# Schmidt bath of a Slater determinant

In a closed-shell Slater determinant, a fragment of $n$ orbitals is entangled with at most $n$ orbitals of its environment, called the **bath**. The rest of the environment splits into a doubly occupied **core** and a set of empty orbitals. The determinant is the product of the core and an embedded state on fragment plus bath.

## Premises and conventions

1. The one-particle space has $L$ orthonormal spatial orbitals, with fermionic creation operators $c^\dagger_{p\sigma}$ for spin $\sigma=\uparrow,\downarrow$. An orbital $x$ is a column of $L$ coefficients, created by $c^\dagger_\sigma(x)=\sum_p x_p\,c^\dagger_{p\sigma}$. The pair operators $P(x)=c^\dagger_\uparrow(x)\,c^\dagger_\downarrow(x)$ commute with one another, because each contains two creation operators.
2. The state is a single determinant with $N$ electrons per spin, $|\Phi\rangle=\prod_{r=1}^{N}P(\psi_r)\,|0\rangle$. The orthonormal orbitals $\psi_r$ are the columns of an $L\times N$ matrix $C$, so $C^\dagger C=1$.
3. The fragment consists of the first $n$ basis orbitals, with $1\le n<L$, and the environment of the other $L-n$. A fragment or environment vector is padded with zeros when it is used as an orbital.

The density matrix per spin is $D_{pq}=\langle\Phi|c^\dagger_{q\sigma}c_{p\sigma}|\Phi\rangle$. In an orthonormal basis that begins with the $\psi_r$, it is diagonal with $N$ ones followed by zeros. Transforming back gives

$$D=CC^\dagger,\qquad D^2=D=D^\dagger,\qquad \operatorname{tr}D=N. \tag{1}$$

Thus $D$ is the projector onto the occupied space.

## Step 1: idempotency in blocks

Split $D$ into a fragment block $A$, an environment block $E$ and an $n\times(L-n)$ coupling block $B$:

$$D=\begin{pmatrix}A&B\\B^\dagger&E\end{pmatrix},\qquad D^2=\begin{pmatrix}A^2+BB^\dagger&AB+BE\\B^\dagger A+EB^\dagger&B^\dagger B+E^2\end{pmatrix}.$$

Equating the upper-left, lower-left and lower-right blocks gives

$$BB^\dagger=A-A^2,\qquad EB^\dagger=B^\dagger(1-A),\qquad B^\dagger B=E-E^2. \tag{2}$$

## Step 2: the fragment eigenvalues

Since $A$ is Hermitian, it has $n$ orthonormal eigenvectors, $Au_i=\lambda_iu_i$. The first relation in (2) gives

$$(B^\dagger u_i)^\dagger(B^\dagger u_j)=\lambda_i(1-\lambda_i)\,\delta_{ij}. \tag{3}$$

For $i=j$ the left side is a squared norm, so $0\le\lambda_i\le1$. If $\lambda_i$ is 0 or 1, then $B^\dagger u_i=0$, and $u_i$ is itself an eigenvector of $D$.

Let $m$ eigenvalues lie strictly between 0 and 1, and label them $i=1,\dots,m$. Let $n_1$ of the others equal 1. By (3), $BB^\dagger$ has $m$ non-zero eigenvalues, so

$$m=\operatorname{rank}B\le n.$$

## Step 3: the bath orbitals

For $i\le m$ define the environment vectors

$$v_i=\frac{B^\dagger u_i}{s_i},\qquad s_i=\sqrt{\lambda_i(1-\lambda_i)}. \tag{4}$$

These are the bath orbitals, and (3) shows that they are orthonormal. Applying the second and the first relation in (2) to $u_i$ and dividing by $s_i$ gives

$$Ev_i=(1-\lambda_i)\,v_i,\qquad Bv_i=s_i\,u_i. \tag{5}$$

Each fractional fragment eigenvalue $\lambda_i$ therefore has a partner $1-\lambda_i$ in the environment.

## Step 4: the rest of the environment

Consider the environment vectors orthogonal to all $v_i$, a space of dimension $L-n-m$. The Hermitian matrix $E$ maps the span of the $v_i$ into itself, so it maps this complement into itself too. The complement thus has an orthonormal basis of eigenvectors, $Ew=\eta w$.

For every fragment eigenvector, $B^\dagger u_i$ is either zero or $s_iv_i$. Hence $u_i^\dagger Bw=(B^\dagger u_i)^\dagger w=0$ for all $n$ values of $i$, which means $Bw=0$. The third relation in (2) then gives

$$(\eta-\eta^2)\,w=B^\dagger Bw=0,$$

so $\eta$ is 0 or 1. Because $Bw=0$, we also have $Dw=\eta w$. The vectors with $\eta=1$ are the core orbitals, and those with $\eta=0$ are empty.

It follows that **$E$ has $m\le n$ eigenvalues strictly between 0 and 1, and they are the numbers $1-\lambda_i$.**

## Step 5: counting electrons

By (4) and (5), $Du_i=\lambda_iu_i+s_iv_i$ and $Dv_i=s_iu_i+(1-\lambda_i)v_i$. Each pair $(u_i,v_i)$ therefore carries its own block of $D$:

$$\begin{pmatrix}\lambda_i&s_i\\s_i&1-\lambda_i\end{pmatrix}=\begin{pmatrix}\sqrt{\lambda_i}\\\sqrt{1-\lambda_i}\end{pmatrix}\begin{pmatrix}\sqrt{\lambda_i}&\sqrt{1-\lambda_i}\end{pmatrix}.$$

This is a projector of rank one. Its occupied orbital $\phi_i$ and its empty orbital $\chi_i$ are

$$\phi_i=\sqrt{\lambda_i}\,u_i+\sqrt{1-\lambda_i}\,v_i,\qquad \chi_i=\sqrt{1-\lambda_i}\,u_i-\sqrt{\lambda_i}\,v_i. \tag{6}$$

All $L$ eigenvectors of $D$ are now known. The occupied ones are the $m$ orbitals $\phi_i$, the $n_1$ fragment orbitals with $\lambda_i=1$, and the core orbitals.

Define the **embedding space** as the span of the $n$ fragment orbitals and the $m$ bath orbitals. Since $\operatorname{tr}D=N$, the electron numbers per spin in the embedding space and in the core are

$$N_{\rm emb}=m+n_1,\qquad N_{\rm core}=N-m-n_1. \tag{7}$$

If all fragment eigenvalues are fractional, then $m=n$ and $n_1=0$. **In that case the embedding space has $2n$ orbitals and holds $n$ electrons per spin.** The condition cannot be dropped: a one-orbital fragment orthogonal to every $\psi_r$ has $\lambda=0$, no bath and no electrons.

## Step 6: factorising the determinant

Collect the occupied orbitals of Step 5 as the columns of an $L\times N$ matrix $C'$. They obey $DC'=C'$, so by (1)

$$C'=CU,\qquad U=C^\dagger C',\qquad U^\dagger U=C'^\dagger DC'=1.$$

Creation operators anticommute, so replacing $C$ by $CU$ multiplies the product of the $N$ operators of one spin by $\det U$. Sorting the pair operators into an up-spin string and a down-spin string produces the same sign for $C$ and for $C'$. The determinant built from $C'$ is therefore $(\det U)^2|\Phi\rangle$, where $|\det U|=1$. Writing $e^{i\theta}=(\det U)^{-2}$ and using the commutation of the pair operators, we obtain

$$|\Phi\rangle=e^{i\theta}\prod_{w\in\text{core}}P(w)\;|\Phi_{\rm emb}\rangle,\qquad |\Phi_{\rm emb}\rangle=\prod_{i:\,\lambda_i=1}P(u_i)\prod_{i=1}^{m}P(\phi_i)\,|0\rangle. \tag{8}$$

The two factors are built from mutually orthogonal sets of orbitals. Each pair operator in $|\Phi_{\rm emb}\rangle$ adds one electron of each spin to the embedding space, and the core operators add none. The count $N_{\rm emb}$ in (7) is thus an eigenvalue of the number operator of that space for each spin, with zero variance.

## Step 7: the Schmidt decomposition

Insert (6) into one pair operator, drop the index $i$, and anticommute the fragment operator to the left in the mixed terms:

$$P(\phi)=\lambda\,P(u)+s\left[c^\dagger_\uparrow(u)c^\dagger_\downarrow(v)-c^\dagger_\downarrow(u)c^\dagger_\uparrow(v)\right]+(1-\lambda)\,P(v). \tag{9}$$

The four squared coefficients are $\lambda^2$, $s^2$, $s^2$ and $(1-\lambda)^2$, and they sum to 1.

Multiplying out (8) gives $4^m$ terms. Moving all fragment operators to the left changes at most their signs, and makes each term a fragment state times an environment state. In each term, a bath spin orbital is filled when its fragment partner is empty, and empty when the partner is filled. Different terms therefore have orthogonal fragment states and orthogonal environment states, which is the defining property of a Schmidt decomposition.

The Schmidt weights $p$ are products of one squared coefficient from each pair. The entanglement entropy $S=-\sum p\ln p$ is then a sum over pairs:

$$S=-2\sum_{i=1}^{m}\left[\lambda_i\ln\lambda_i+(1-\lambda_i)\ln(1-\lambda_i)\right]. \tag{10}$$

## Step 8: the embedded Hamiltonian

Add one premise: the $\psi_r$ are the $N$ lowest eigenvectors of a Hermitian one-particle Hamiltonian $h$, whose ordered levels have a gap, $\varepsilon_N<\varepsilon_{N+1}$. Let $h_{\rm emb}$ be the projection of $h$ onto the embedding space.

By Step 5, that space has a basis in which every orbital is either occupied or empty. Since $h$ maps the occupied space into itself, $h_{\rm emb}$ has no elements between the two kinds. Each eigenvalue of its occupied block is an expectation value of $h$ in the occupied space, and so is at most $\varepsilon_N$. Likewise, each eigenvalue of its empty block is at least $\varepsilon_{N+1}$. Filling the lowest $N_{\rm emb}$ levels of $h_{\rm emb}$ with both spins therefore reproduces $|\Phi_{\rm emb}\rangle$ up to a phase.

## Illustration: one site of the dimerised SSH chain

Take the Su–Schrieffer–Heeger (SSH) chain as a model one-dimensional semiconductor. It is closed into a ring of $M$ cells with orthonormal sites $a_j$ and $b_j$, where $j$ is counted modulo $M$. The non-zero elements of $h$ are

$$\langle a_j|h|b_j\rangle=-t_1,\qquad \langle a_{j+1}|h|b_j\rangle=-t_2,\qquad t_1>t_2>0,$$

and their Hermitian conjugates. In the basis of Bloch sums $|a,k\rangle=M^{-1/2}\sum_je^{ikj}|a_j\rangle$ and likewise $|b,k\rangle$, with $k=2\pi q/M$ and $q=0,\dots,M-1$,

$$h(k)=-\begin{pmatrix}0&f_k\\f_k^*&0\end{pmatrix},\qquad f_k=t_1+t_2e^{-ik}.$$

The levels are $\pm|f_k|$, where $|f_k|=\sqrt{t_1^2+t_2^2+2t_1t_2\cos k}$. For even $M$ the gap lies at $k=\pi$ and equals $2(t_1-t_2)$. At half filling, $N=M$, the occupied orbitals are the lower-band vectors $(1,\,f_k^*/|f_k|)/\sqrt2$. Equation (1) then gives

$$D_{a_j,a_0}=\tfrac12\delta_{j0},\qquad D_{b_j,a_0}=\frac1{2M}\sum_ke^{ikj}\frac{f_k^*}{|f_k|}.$$

Choose the site $a_0$ as the fragment, so that $n=1$ and $\lambda=s=\tfrac12$. By (4) there is one bath orbital, and it lies on the $b$ sublattice. The sine terms cancel between $k$ and $-k$, leaving

$$v=\sum_j\beta_j|b_j\rangle,\qquad \beta_j=\frac1M\sum_k\frac{t_1\cos(kj)+t_2\cos[k(j+1)]}{|f_k|}. \tag{11}$$

Since $h$ has no elements within a sublattice, the diagonal of $h_{\rm emb}$ vanishes in the basis $(a_0,v)$:

$$h_{\rm emb}=\begin{pmatrix}0&-V\\-V&0\end{pmatrix},\qquad V=t_1\beta_0+t_2\beta_{-1}=\frac1M\sum_k|f_k|.$$

Its lower eigenvector is $\phi=(a_0+v)/\sqrt2$, in agreement with (6) and Step 8.

Now take a ring of 6 cells with the assumed model hoppings $t_1$ = 1.5 eV and $t_2$ = 1.0 eV, for which the gap is 1 eV. Equation (11) gives these bath amplitudes:

| Site | Bonds from $a_0$ | Amplitude $\beta_j$ | Weight $\beta_j^2$ |
|---|---|---|---|
| $b_0$ | 1 (strong bond) | 0.8912 | 0.7942 |
| $b_{-1}$ | 1 (weak bond) | 0.3306 | 0.1093 |
| $b_1$ | 3 | -0.2767 | 0.0766 |
| $b_{-2}$ | 3 | -0.0199 | 0.0004 |
| $b_2$ | 5 | 0.1287 | 0.0166 |
| $b_{-3}$ | 5 | -0.0539 | 0.0029 |

The two neighbours of $a_0$ carry 90.4 % of the bath orbital. Diagonalising the $11\times11$ environment block $E$ gives five eigenvalues 0, five eigenvalues 1 and a single fractional eigenvalue, 0.500, which equals $1-\lambda$.

Compared with the four more distant $b$ sites, the two neighbours of $a_0$ carry most of the bath orbital over the whole plotted range of $t_2$, with $t_1$ = 1.5 eV and $M$ = 6 held fixed. As $t_2\to0$ the ring falls apart into dimers, and the bath is the single site $b_0$. As $t_2$ approaches $t_1$ and the gap narrows, weight moves from $b_0$ to $b_{-1}$ and to the distant sites, although $\lambda$ stays at $\tfrac12$.

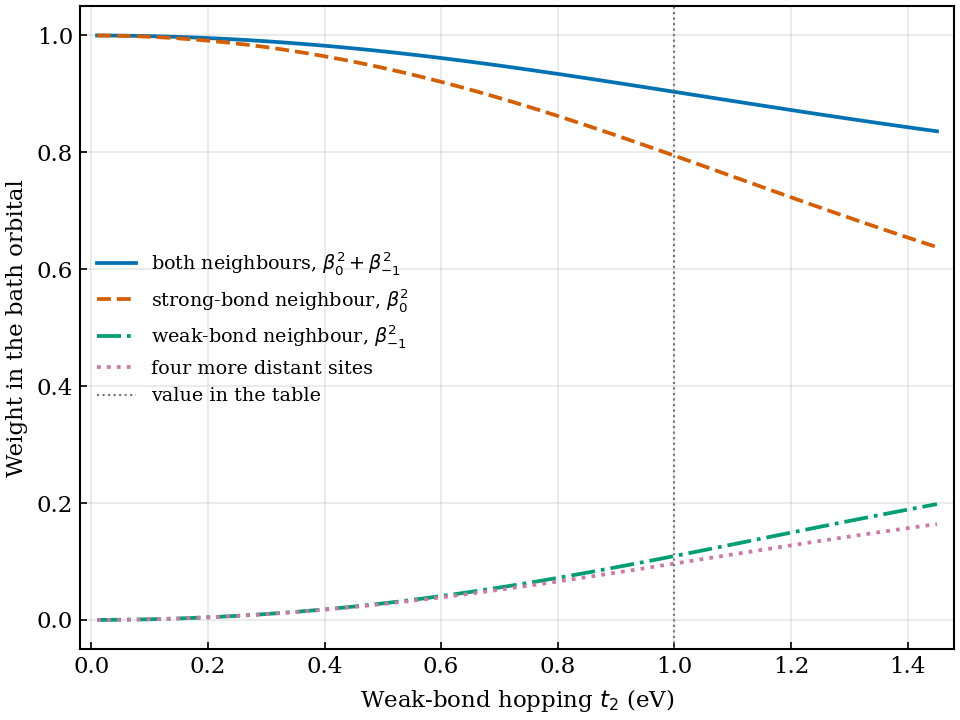

The 12-electron determinant of the model thus factorises into five doubly occupied core orbitals and a two-orbital state with one electron per spin. That state is the ground state of a dimer with hopping $V$ = 1.67 eV. Its four Schmidt weights are each $\tfrac14$, and (10) gives $S=2\ln2$ = 1.39.